Suppose a thin-film transistor has to deliver 10 nA at 250 K, and you must choose its gate voltage or its film. This model, with material values close to those of amorphous silicon, lets you do either. The drain voltage is 0.2 V, and the gate voltage $V_g$ is counted from flat band.

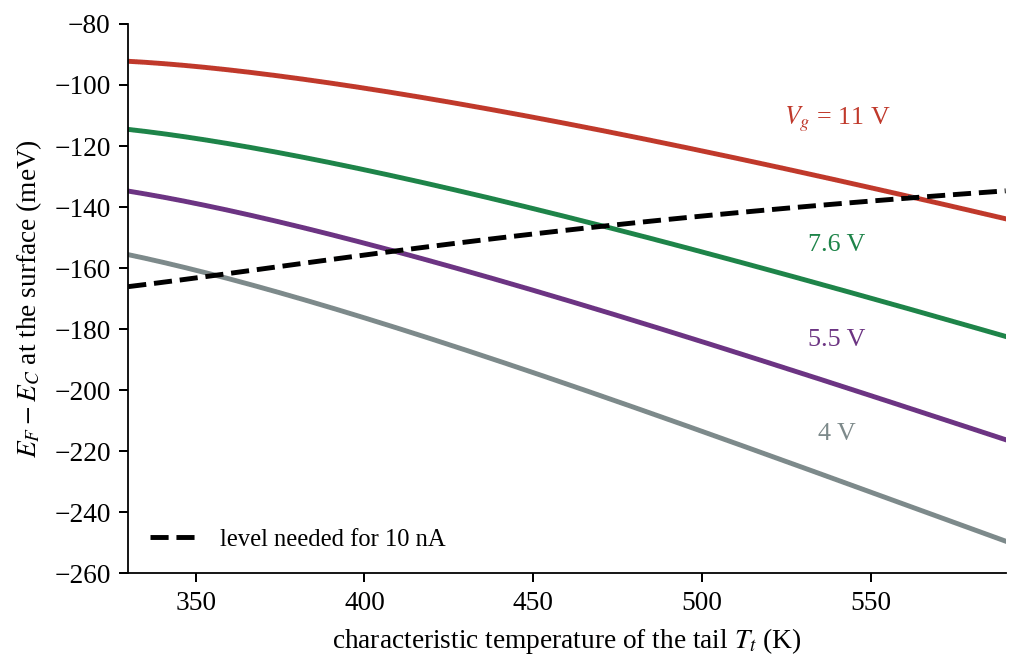

**1. Learn the axes.** The vertical axis gives the Fermi level $E_F$ relative to the band edge $E_C$, at the surface. Higher means more mobile electrons. A larger $T_t$ means that the trap states below the edge reach deeper into the gap. They hold the gate's charge with $E_F$ lower down, so every solid curve falls.

**2. Find the passing side.** Where a solid curve runs above the dashed line, the transistor carries more than 10 nA.

**3. Choose a voltage for a given film.** Take $T_t = 450$ K and go straight up. You meet purple at about −167 meV, the dashed line at −149 and green at −141. The target lies $18/26 \approx 0.7$ of the way from purple to green, so

$$V_g \approx 5.5 + 0.7 \times 2.1 \approx 7\ \text{V}.$$

**4. Choose a film for a given voltage.** Your driver supplies 5.5 V, and films with $T_t$ = 390 K and 430 K are on offer. Follow the purple curve to its crossing with the dashed line: only a film to the left of it will do. Near the figure's left edge the model overcounts the filled traps and so underestimates the current; for a 10 nA minimum, that error is on the safe side.

**5. Use the slope of the dashed line.** A level of −150 meV is enough at 400 K but too low at 550 K. Compare the grey and red crossings: the level rises by about 26 meV, which at 250 K ($k_BT = 21.5$ meV) means $e^{26/21.5} \approx 3.3$ times as many mobile electrons per volume at the surface, for the same current. The main reason is the gate field, nearly three times stronger at 11 V than at 4 V, which squeezes them into a thinner layer. So judge each film against the dashed line at its own $T_t$, never against one fixed Fermi level.

The run behind this took 0.03 s on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
